# Oxygen-vacancy ratio between the silicon interface and the oxide surface

**The statement.** A continuous SiO₂ film lies between crystalline silicon and a gas of oxygen partial pressure $p\equiv p_{\mathrm{O_2}}$, at uniform temperature $T$ and fixed total pressure. A neutral vacancy V is an oxygen site from which a neutral atom has been removed. With $N$ oxygen sites per volume and a vacancy concentration $C$, the vacant fraction is $x=C/N$. The subscript i marks the oxide at the silicon interface, and s the oxide at the gas surface. For dilute vacancies in local equilibrium at both faces,

$$\frac{C_\mathrm{i}}{C_\mathrm{s}}=\left(\frac{p}{p^*}\right)^{1/2},\tag{1}$$

and $C_\mathrm{i}$ is independent of $p$.

**The two terms it rests on.** The coexistence pressure $p^*$ is the oxygen pressure at which silicon, oxide and gas are in equilibrium, so that $\mathrm{Si+O_2\rightleftharpoons SiO_2}$ runs in neither direction. Local equilibrium means that the oxide at each face is in equilibrium with the phase it touches, although the film as a whole need not be. We take an oxidising ambient, $p>p^*$. Energies are per atom, molecule or formula unit, and $k$ is Boltzmann's constant.

## First route: chemical potentials

**The Gibbs energy of a layer.** Take a thin layer of oxide with $M$ oxygen sites, hence $M/2$ formula units, and let $n=xM$ sites be vacant. Let $\mu^\circ_\mathrm{ox}$ be the Gibbs energy per formula unit of vacancy-free oxide. Let $g$ be the change in the oxide's Gibbs energy when one specified site is emptied. Non-interacting vacancies on equivalent sites have $M!/[n!\,(M-n)!]$ arrangements of equal energy, and Stirling's formula for large $n$ and $M-n$ gives

$$G=\frac M2\,\mu^\circ_\mathrm{ox}+ng+kT\left[n\ln\frac nM+(M-n)\ln\left(1-\frac nM\right)\right].$$

**Two derivatives are needed.** Adding an oxygen atom lowers $n$ by one at fixed $M$. Adding a complete formula unit raises $M$ by two at fixed $n$. The chemical potentials of oxygen atoms and of SiO₂ are therefore

$$\mu_\mathrm{O}=-\frac{\partial G}{\partial n}=-g-kT\ln\frac{x}{1-x},\qquad \mu_\mathrm{ox}=2\frac{\partial G}{\partial M}=\mu^\circ_\mathrm{ox}+2kT\ln(1-x).\tag{2}$$

The vacant fraction at a face is thus fixed by the value of $\mu_\mathrm{O}$ imposed there.

**The gas sets the surface value.** Equilibrium with an ideal gas of diatomic molecules requires $2\mu_\mathrm{O}=\mu^\circ_\mathrm{O_2}+kT\ln(p/p^\circ)$, where $\mu^\circ_\mathrm{O_2}$ is the chemical potential of the molecule at the standard pressure $p^\circ$. Inserting this in (2) gives

$$\frac{x_\mathrm{s}}{1-x_\mathrm{s}}=\left(\frac{p^\circ}{p}\right)^{1/2}e^{-g^\circ/kT},\qquad g^\circ=g+\tfrac12\mu^\circ_\mathrm{O_2}.\tag{3}$$

The exponent is one half because one vacancy releases half a molecule.

**The silicon sets the interface value.** Here the oxide touches pure silicon of chemical potential $\mu^\circ_\mathrm{Si}$, and equilibrium requires $\mu^\circ_\mathrm{Si}+2\mu_\mathrm{O}=\mu_\mathrm{ox}$. With (2) this reads

$$\mu^\circ_\mathrm{Si}-2g-2kT\ln x_\mathrm{i}+2kT\ln(1-x_\mathrm{i})=\mu^\circ_\mathrm{ox}+2kT\ln(1-x_\mathrm{i}).$$

The terms in $\ln(1-x_\mathrm{i})$ cancel. In terms of the standard Gibbs energy of oxidation, $\Delta G^\circ=\mu^\circ_\mathrm{ox}-\mu^\circ_\mathrm{Si}-\mu^\circ_\mathrm{O_2}$,

$$x_\mathrm{i}=e^{-g^*/kT},\qquad g^*=g+\tfrac12\left(\mu^\circ_\mathrm{ox}-\mu^\circ_\mathrm{Si}\right)=g^\circ+\tfrac12\Delta G^\circ.\tag{4}$$

**Why the ambient has dropped out.** The first form of $g^*$ contains properties of the two solids and none of the gas. It is the cost of emptying a site and using the atom to turn half a silicon atom into oxide. Hence $C_\mathrm{i}=Nx_\mathrm{i}$ is independent of $p$.

**Where the coexistence pressure enters.** At $p=p^*$ all three phases share one value of $\mu_\mathrm{O}$, so by (2) $x_\mathrm{s}=x_\mathrm{i}$. Equations (3) and (4) then give

$$p^*=p^\circ(1-x_\mathrm{i})^2\,e^{\Delta G^\circ/kT}.\tag{5}$$

This pressure expresses the oxygen chemical potential of the interface on the scale of the gas. No gas has to be present at the buried face.

**Taking the ratio.** Write (3) once at $p^*$ and once at $p$, and divide. The formation energy cancels:

$$\frac{x_\mathrm{i}}{1-x_\mathrm{i}}\,\frac{1-x_\mathrm{s}}{x_\mathrm{s}}=r,\qquad r\equiv\left(\frac{p}{p^*}\right)^{1/2}.$$

Solving for $1/x_\mathrm{s}$ and multiplying by $x_\mathrm{i}$ gives

$$\frac{C_\mathrm{i}}{C_\mathrm{s}}=x_\mathrm{i}+(1-x_\mathrm{i})\,r.\tag{6}$$

This lies below $r$ by the fraction $x_\mathrm{i}(1-1/r)$, which is smaller than $x_\mathrm{i}$. For $x_\mathrm{i}\ll1$ it is (1).

## Second route: rates in a steady state

**One flux passes through four steps.** This route uses rate laws in place of Gibbs energies. Let $J$ be the net number of vacancies moving from interface to surface per area and time. The same number of oxygen atoms moves from the gas to the silicon. In a steady state with no sources or sinks inside the film, each step below carries $J$. All rates count oxygen atoms per area and time, and $\mathrm{O_O}$ denotes an occupied site. Vacancies are dilute from the outset, so the probability $1-x$ of finding a site occupied is set to one.

**Step one: creation at the interface.** An oxygen atom leaves its site and enters a Si–Si bond of the substrate. The crystal has two bonds per atom, so the step is $\tfrac12\mathrm{Si}+\mathrm{O_O}\rightleftharpoons\tfrac12\mathrm{SiO_2}+\mathrm V$. The forward rate is a constant $k_f$, and the reverse step needs one vacancy:

$$J=k_f-k_r x_\mathrm{i}.\tag{7}$$

**Step two: crossing the film.** For a thickness $L$ and a constant vacancy diffusivity $D$, Fick's law gives

$$J=\frac{DN}{L}\,(x_\mathrm{i}-x_\mathrm{s}).\tag{8}$$

**Step three: filling at the surface.** Adsorbed oxygen atoms cover a fraction $\theta\ll1$ of the surface sites. A vacancy captures one at a rate proportional to both populations. In the reverse step an atom of the oxide emerges onto the surface at a constant rate $k_e$:

$$J=k_c\,\theta\,x_\mathrm{s}-k_e.\tag{9}$$

**Step four: supply from the gas.** Molecules adsorb and dissociate at a rate proportional to $p$. Desorption needs two adsorbed atoms to meet, which for random placement has a probability proportional to $\theta^2$:

$$J=k_a\,p-k_d\,\theta^2.\tag{10}$$

This second-order step is the source of the square root on this route.

**Eliminating the coverage.** Equations (7), (9) and (10) give

$$x_\mathrm{i}=\frac{k_f-J}{k_r},\qquad x_\mathrm{s}=\frac{k_e+J}{k_c\,\theta},\qquad \theta=\left(\frac{k_a p-J}{k_d}\right)^{1/2}.$$

Their combination is

$$\frac{x_\mathrm{i}}{x_\mathrm{s}}=\frac{k_fk_c}{k_rk_e}\left(\frac{k_ap}{k_d}\right)^{1/2}\Phi(J),\qquad \Phi(J)=\frac{(1-J/k_f)\,\bigl[1-J/(k_ap)\bigr]^{1/2}}{1+J/k_e}.\tag{11}$$

**The six rate constants reduce to one pressure.** Silicon is consumed at $J/2$ atoms per area and time. At coexistence it is neither consumed nor regenerated, so $p=p^*$ means $J=0$. Then $\Phi=1$, and (8) requires $x_\mathrm{i}=x_\mathrm{s}$. Equation (11) becomes

$$p^*=\frac{k_d}{k_a}\left(\frac{k_rk_e}{k_fk_c}\right)^2.$$

The rate constants do not depend on $p$, so this identity can be put back into (11) at any pressure:

$$\frac{C_\mathrm{i}}{C_\mathrm{s}}=\left(\frac{p}{p^*}\right)^{1/2}\Phi(J).\tag{12}$$

**Local equilibrium as a limit.** When $J$ is small against the one-way rates $k_f$, $k_e$ and $k_ap$, each reaction at the faces is nearly balanced. Then $\Phi\to1$, and (12) is (1). In the same limit (7) gives $x_\mathrm{i}\to x^*\equiv k_f/k_r$, which contains neither $p$ nor any constant of the gas surface.

**A sufficient condition.** For $p>p^*$ the flux is positive. Indeed, $J\le0$ would give $\Phi\ge1$, hence $x_\mathrm{i}>x_\mathrm{s}$ by (12), hence $J>0$ by (8), a contradiction. Equations (7) and (8) then bound the flux:

$$0<J<J_0\equiv\frac{DNx^*}{L}.$$

Suppose that $J_0$ is at most a fraction $\varepsilon<1$ of the smallest of $k_f$, $k_e$ and $k_ap$. Since $\Phi$ falls as $J$ rises,

$$\frac{(1-\varepsilon)^{3/2}}{1+\varepsilon}<\Phi<1,\qquad 1-\varepsilon<\frac{x_\mathrm{i}}{x^*}<1.\tag{13}$$

For $\varepsilon$ = 0.01 the ratio lies between 0.975 and 1 times the value (1). Because $J_0\propto1/L$, a thicker film meets the condition with a smaller $\varepsilon$.

## What each route assumes

**Both routes.** The film is continuous and isothermal, and the substrate is pure silicon. The vacancies are neutral, so no Fermi level or electrostatic potential enters. They are dilute and do not interact. The film exchanges oxygen with the gas and nothing else: nitrogen acts as a diluent, and no SiO evaporates.

**The first route.** It takes local equilibrium at both faces as a premise, together with an ideal gas and random mixing on equivalent sites. It uses the same $N$ and $g$ at both faces, which is why they cancel from the ratio. It needs no reaction mechanism and no transport law. It yields the two concentrations separately, and relates $p^*$ to $\Delta G^\circ$.

**The second route.** It assumes the mechanism (7)–(10), with rate constants independent of $p$ and a low coverage. The state is steady at a thickness treated as fixed, and no vacancy is created or filled inside the film. The equivalence of the two faces enters through (8), which has no drift term and so makes $x$ uniform at zero flux. Local equilibrium is obtained as a limit, with the bounds (13). Where both sets of premises hold, comparison with (4) gives $k_f/k_r=e^{-g^*/kT}$.

## Nitrogen with 100 ppm oxygen at 1100 °C

**The model oxide.** Take a total pressure of 100 kPa and a standard pressure $p^\circ$ of 100 kPa. Then $p$ = 10 Pa and $kT$ = 0.118 eV. Assume local equilibrium at both faces and three round model parameters: $\Delta G^\circ$ = −7.0 eV, $g^\circ$ = 5.0 eV and $N$ = 4 × 10²² cm⁻³. The values that follow belong to this model.

**The interface.** Equation (4) gives $g^*$ = 1.50 eV and $x_\mathrm{i}$ = 3.12 × 10⁻⁶, which also bounds the relative difference between (1) and (6). Equation (5) gives $p^*$ = 2.03 × 10⁻²¹ Pa.

**The surface and the ratio.** Equations (3) and (1) give the middle row below. The other rows change the oxygen content at the same temperature and total pressure.

| Ambient | $C_\mathrm{i}$ (cm⁻³) | $C_\mathrm{s}$ (cm⁻³) | $C_\mathrm{i}/C_\mathrm{s}$ |
|---|---|---|---|
| 1 ppm O₂ in N₂ | 1.25 × 10¹⁷ | 1.78 × 10⁷ | 7.01 × 10⁹ |
| 100 ppm O₂ in N₂ | 1.25 × 10¹⁷ | 1.78 × 10⁶ | 7.01 × 10¹⁰ |
| Pure O₂ | 1.25 × 10¹⁷ | 1.78 × 10⁴ | 7.01 × 10¹² |

**Which parameter controls what.** In the dilute limit the ratio depends on $\Delta G^\circ$ and not on $g^\circ$. Making $\Delta G^\circ$ more negative by 0.1 eV multiplies the ratio by 1.53. Going from the dilute mixture of the middle row to pure oxygen lowers $C_\mathrm{s}$ by a factor of 100 and leaves $C_\mathrm{i}$ unchanged.

Why does even a trace of oxygen make the two faces so different? The plot shows $C_\mathrm{i}$ from (4) and $C_\mathrm{s}$ from (3) against $p$ for the model oxide at 1100 °C: they meet at $p^*$ = 2.03 × 10⁻²¹ Pa, and at higher pressures $C_\mathrm{s}$ falls as $p^{-1/2}$ while $C_\mathrm{i}$ stays fixed. Nitrogen with 100 ppm oxygen already lies 21.7 decades above $p^*$, so the two concentrations are half as many decades apart.

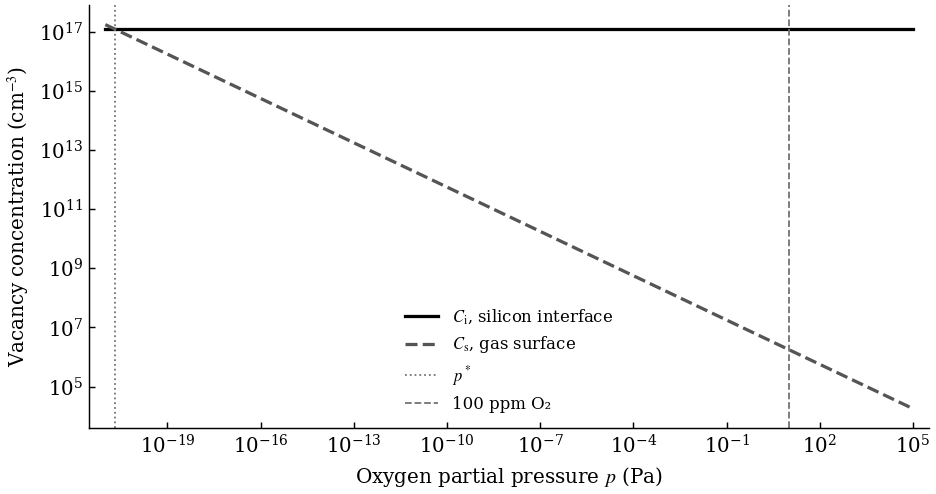

